# Finite-contrast correction to the threshold exposure latitude

## Premises and notation

- A positive-tone resist film of thickness $D$ receives the dose $E\,e^{-u(x)}$, independent of depth. Here $u(x)=-\ln[I(x)/I(0)]$, the image intensity $I$ is symmetric about its maximum at $x=0$, and $E$ is the dose at $x=0$.
- For $x\ge 0$, $u$ is smooth and nondecreasing, with $u(0)=0$. At the resist edge $u'>0$. Primes denote derivatives with respect to position.
- The development rate is a power law of the local dose,
$$r(x)=\frac{D}{t_d}\left(\frac{E\,e^{-u(x)}}{E_0}\right)^{g}.$$
Here $t_d$ is the development time, $E_0$ is the uniform dose that just clears the film in that time, and $g=\partial\ln r/\partial\ln E>0$ is the contrast.
- Lumped-parameter model: the developer front runs vertically through the film at $x=0$, then laterally along the substrate. The point $x$ reached at time $t_d$ is the edge, and the opening has width $2x$.
- Threshold model: the resist is removed wherever the local dose exceeds $E_0$.
- Expansions in $1/g$ are taken at fixed $x$, $D$ and image.

## Problem 1. Dose that puts the edge at $x$

Find $E(x)$ in both models, and the ratio $\eta$ of vertical to lateral development time.

**Solution.** In the threshold model the edge satisfies $E\,e^{-u(x)}=E_0$, so
$$\ln\frac{E_{\rm th}}{E_0}=u(x).$$

In the lumped-parameter model the vertical and lateral legs take the times
$$t_z=\frac{D}{r(0)}=t_d\left(\frac{E_0}{E}\right)^{g},\qquad t_x=\int_0^x\frac{d\xi}{r(\xi)}=t_d\left(\frac{E_0}{E}\right)^{g}\frac{J(x)}{D},$$
where
$$J(x)=\int_0^x e^{g u(\xi)}\,d\xi .$$
Setting $t_z+t_x=t_d$ gives
$$\frac{E(x)}{E_0}=\left[1+\frac{J(x)}{D}\right]^{1/g},\qquad \eta=\frac{t_z}{t_x}=\frac{D}{J}. \tag{1}$$
Lateral time dominates when $\eta\ll1$.

## Problem 2. Dose slope and exposure latitude

Let the width vary by a fraction $\pm\delta$, with $0<\delta<1$, so that the edge lies between $x_\pm=x(1\pm\delta)$. Define the exposure latitude as $\Lambda=\ln[E(x_+)/E(x_-)]$. Express it through the dose slope $s=d\ln E/dx$, and find $s$ in both models.

**Solution.** By the definition of $s$,
$$\Lambda=\int_{x_-}^{x_+}s(\xi)\,d\xi=2\delta\,x\,s(x)+O(\delta^3).$$
A larger slope allows a wider dose range for the same width tolerance.

The threshold model has $s_{\rm th}=u'$ and $\Lambda_{\rm th}=u(x_+)-u(x_-)$.

For the lumped-parameter model, differentiate the logarithm of (1) and use $J'=e^{gu}$:
$$s=\frac{e^{gu}}{g\,(D+J)}=\frac{e^{gu}}{gJ}\,\frac{1}{1+\eta}. \tag{2}$$
The first factor belongs to the lateral leg. The thickness enters through $\eta$.

## Problem 3. The lateral integral at large $g$

Expand $J$ through relative order $1/g^2$ and bound the remainder. Show that lateral time dominates as $g\to\infty$.

**Solution.** Since $u'(x)>0$, there is a point $a$ with $0<a<x$ such that $u'>0$ on $[a,x]$. Then $u(a)<u(x)$. The integral over $[0,a]$ is at most $a\,e^{gu(a)}$, which is exponentially small relative to $e^{gu(x)}$.

On $[a,x]$ write $e^{gu}=(e^{gu})'/(gu')$ and integrate by parts. For any smooth $f$,
$$\int_a^x f\,e^{gu}\,d\xi=\left[\frac{f\,e^{gu}}{g u'}\right]_a^x-\frac1g\int_a^x\left(\frac{f}{u'}\right)'e^{gu}\,d\xi .$$
Define $f_0=1$ and $f_{n+1}=-(f_n/u')'$. Then
$$f_1=\frac{u''}{u'^2},\qquad f_2=\frac{3u''^2}{u'^4}-\frac{u'''}{u'^3}.$$

Apply the rule three times. The terms from the lower limit carry $e^{gu(a)}$ and are again exponentially small relative to $e^{gu(x)}$. The remaining integral obeys
$$\left|\frac{1}{g^3}\int_a^x f_3\,e^{gu}\,d\xi\right|\le\frac{M}{g^3}\int_a^x u'e^{gu}\,d\xi\le\frac{M\,e^{gu(x)}}{g^4},$$
where $M$ is the maximum of $|f_3/u'|$ on $[a,x]$. Hence, with all functions taken at the edge,
$$J=\frac{e^{gu}}{g u'}\left[1+\frac{f_1}{g}+\frac{f_2}{g^2}+O(g^{-3})\right]. \tag{3}$$

The time ratio follows from (1):
$$\eta=g\,u'D\,e^{-gu}\left[1+O(g^{-1})\right]. \tag{4}$$
Because $u(x)>u(a)\ge0$, $\eta$ falls faster than any power of $1/g$. It contributes to no order of the series in $1/g$.

## Problem 4. The finite-contrast correction

Find $s$, $\ln E$ and $\Lambda$ at large $g$, and take the limit $g\to\infty$.

**Solution.** Insert (3) into (2), drop $\eta$ by (4), and invert the bracket:
$$s=u'\left[1-\frac{f_1}{g}+\frac{f_1^2-f_2}{g^2}+O(g^{-3})\right].$$
With $f_1^2-f_2=(u'u'''-2u''^2)/u'^4$ this becomes
$$\boxed{\;\frac{d\ln E}{dx}=u'-\frac{u''}{g\,u'}+\frac{u'u'''-2u''^2}{g^2\,u'^3}+O(g^{-3})\;} \tag{5}$$

The first term is the threshold slope, which is recovered as $g\to\infty$. The first correction has the relative size $u''/(g u'^2)$ and does not contain $D$. At a given finite $g$, equation (2) shows that the vertical leg is a smaller effect than this correction when $\eta\ll|u''|/(g u'^2)$.

For the dose, write (1) as $\ln(E/E_0)=g^{-1}[\ln(J/D)+\ln(1+\eta)]$ and use (3):
$$\ln\frac{E}{E_0}=u-\frac{\ln(g\,u'D)}{g}+\frac{u''}{g^2u'^2}+O(g^{-3}). \tag{6}$$
The logarithm of the dose approaches its threshold value as $(\ln g)/g$. The part of (6) that contains $\ln g$ and $D$ is independent of $x$, so it drops out of the slope. Differentiating the three displayed terms of (6) reproduces those of (5).

Let $u'>0$ at both $x_+$ and $x_-$. The difference of (6) between these points is
$$\Lambda=\Lambda_{\rm th}-\frac1g\ln\frac{u'(x_+)}{u'(x_-)}+\frac{1}{g^2}\left[\frac{u''}{u'^2}\right]_{x_-}^{x_+}+O(g^{-3}). \tag{7}$$

## Problem 5. Sign of the correction

(a) When does finite contrast lower the slope at first order? (b) Solve the case $u=kx$ for $x\ge0$, with $k>0$. (c) For convex $u$, find a bound on $s$ that needs no expansion.

**Solution.** (a) Since $u'>0$, the first correction in (5) has the sign of $-u''$. It lowers the slope where $u''>0$ and raises it where $u''<0$.

(b) Here $J=(e^{gkx}-1)/(gk)$, and (2) gives
$$s=\frac{k}{1+(gkD-1)\,e^{-gkx}} .$$
The difference from $k$ is exponentially small at large $g$. This agrees with (5), because $u''=u'''=0$.

(c) If $u''\ge0$ on $[0,x]$, then $u'(\xi)\le u'(x)$ on that interval. Therefore
$$J\ge\frac{1}{u'(x)}\int_0^x u'(\xi)\,e^{gu(\xi)}\,d\xi=\frac{e^{gu}-1}{g\,u'},$$
and
$$g\,(D+J)\ge\frac{e^{gu}+g\,u'D-1}{u'} .$$
By (2), $s\le u'$ whenever $g\,u'D\ge1$. Under these two conditions the threshold slope is an upper bound.

## Problem 6. Gaussian electron-beam spot

A spot deposits a dose proportional to $I=\exp(-x^2/2\sigma^2)$. Here $x$ is the distance from the beam axis, and the lateral leg runs along a radius. Find the slope in closed form, its expansion, and the latitude.

**Solution.** The image gives
$$u=\frac{x^2}{2\sigma^2},\qquad u'=\frac{x}{\sigma^2},\qquad u''=\frac{1}{\sigma^2},\qquad u'''=0 .$$

Put $y=\sqrt{gu}=(x/\sigma)\sqrt{g/2}$ and introduce Dawson's integral $F(y)=e^{-y^2}\int_0^y e^{t^2}dt$. The substitution $t=(\xi/\sigma)\sqrt{g/2}$ gives
$$J=\sigma\sqrt{2/g}\;e^{y^2}F(y).$$
Equations (1) and (2) then yield
$$\frac{s}{u'}=\frac{1}{2yF(y)\,(1+\eta)},\qquad \eta=\frac{D\,e^{-y^2}}{\sigma\sqrt{2/g}\;F(y)} . \tag{8}$$

The expansion (5) becomes
$$s=\frac{x}{\sigma^2}-\frac{1}{g\,x}-\frac{2\sigma^2}{g^2x^3}+O(g^{-3}).$$
In relative form,
$$\frac{s}{u'}=1-\varepsilon-2\varepsilon^2+O(\varepsilon^3),\qquad \varepsilon=\frac{\sigma^2}{g\,x^2}=\frac{1}{2gu}. \tag{9}$$
The expansion parameter is set by the product of the contrast and the logarithmic drop of dose from axis to edge.

In (7), $u'(x_+)/u'(x_-)=(1+\delta)/(1-\delta)$ and $u''/u'^2=\sigma^2/x^2$. Thus
$$\Lambda=\frac{2\delta\,x^2}{\sigma^2}-\frac1g\ln\frac{1+\delta}{1-\delta}-\frac{4\delta\,\sigma^2}{g^2x^2(1-\delta^2)^2}+O(g^{-3}). \tag{10}$$
The first-order loss of latitude depends on neither the spot size nor the hole radius. For small $\delta$ it is $2\delta/g$.

## Problem 7. A hole written with one spot

Take a model system with an assumed spot width $\sigma$ = 10 nm and an assumed thickness $D$ = 50 nm. The hole is to have the radius $x$ = 15 nm, with tolerance $\delta$ = 0.1.

(a) Compare (8) with (9) for the assumed contrasts 5, 10, 20 and 40.

(b) For $g$ = 10, find the dose and the latitude, and compare them with the threshold values.

**Solution.** (a) At the edge $u$ = 1.125, and the threshold slope is $u'$ = 0.150 nm⁻¹.

| $g$ | $\varepsilon$ | $\eta$ | $s/u'$ from (8) | $1-\varepsilon$ | $1-\varepsilon-2\varepsilon^2$ |
|---|---|---|---|---|---|
| 5 | 0.0889 | 0.12 | 0.7880 | 0.9111 | 0.8953 |
| 10 | 0.0444 | 9.3 × 10⁻⁴ | 0.9493 | 0.9556 | 0.9516 |
| 20 | 0.0222 | 2.5 × 10⁻⁸ | 0.9767 | 0.9778 | 0.9768 |
| 40 | 0.0111 | 8.5 × 10⁻¹⁸ | 0.9886 | 0.9889 | 0.9886 |

- In every row $g\,u'D>1$ and $s<u'$, in agreement with Problem 5(c).
- In the first row $\eta>\varepsilon$. The vertical leg lowers the slope by more than the first-order term does, so the condition on $\eta$ in Problem 4 is not met.
- In the other rows $\eta<\varepsilon/10$, and the first-order term supplies most of the loss.
- Doubling $g$ from 20 to 40 divides the error of $1-\varepsilon$ by 4.28, close to the factor 4 of a remainder of order $1/g^2$.

The contrast $g$ varies continuously in the figure, which compares $s/u'$ from (8), with and without the vertical leg, to the expansion (9) at fixed $\sigma$ = 10 nm, $D$ = 50 nm and $x$ = 15 nm. At large $g$ the curves merge and approach the threshold value 1 from below. To the left of the line $\eta=\varepsilon$ the full slope falls well below both truncated series, mainly because of the vertical leg, which no order in $1/g$ contains.

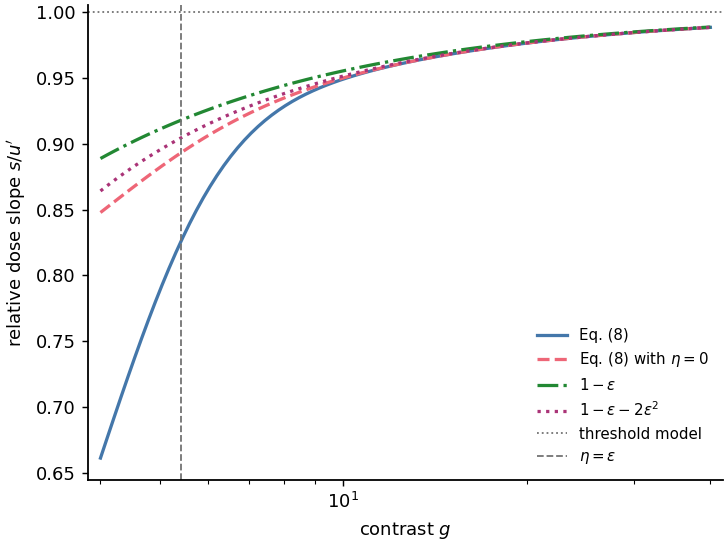

(b) Equation (1) gives $E/E_0$ = 2.011, and the expansion (6) gives 2.009. The threshold model gives $e^{u}$ = 3.080. It overestimates the dose by 53 % and the slope by the smaller amount of 5.3 %.

The latitude follows from (10), term by term, or from (1) evaluated at $x_\pm$:

| Level | $\Lambda$ |
|---|---|
| Threshold model | 0.4500 |
| Through order $1/g$ | 0.4299 |
| Through order $1/g^2$ | 0.4281 |
| Equation (1), unexpanded | 0.4267 |

In this model the highest and lowest doses that keep the hole within tolerance stand in the ratio $e^{\Lambda}$ = 1.532, against 1.568 in the threshold model. Finite contrast removes 5.2 % of the threshold latitude, and the term $-u''/(g u')$ accounts for 86 % of that loss.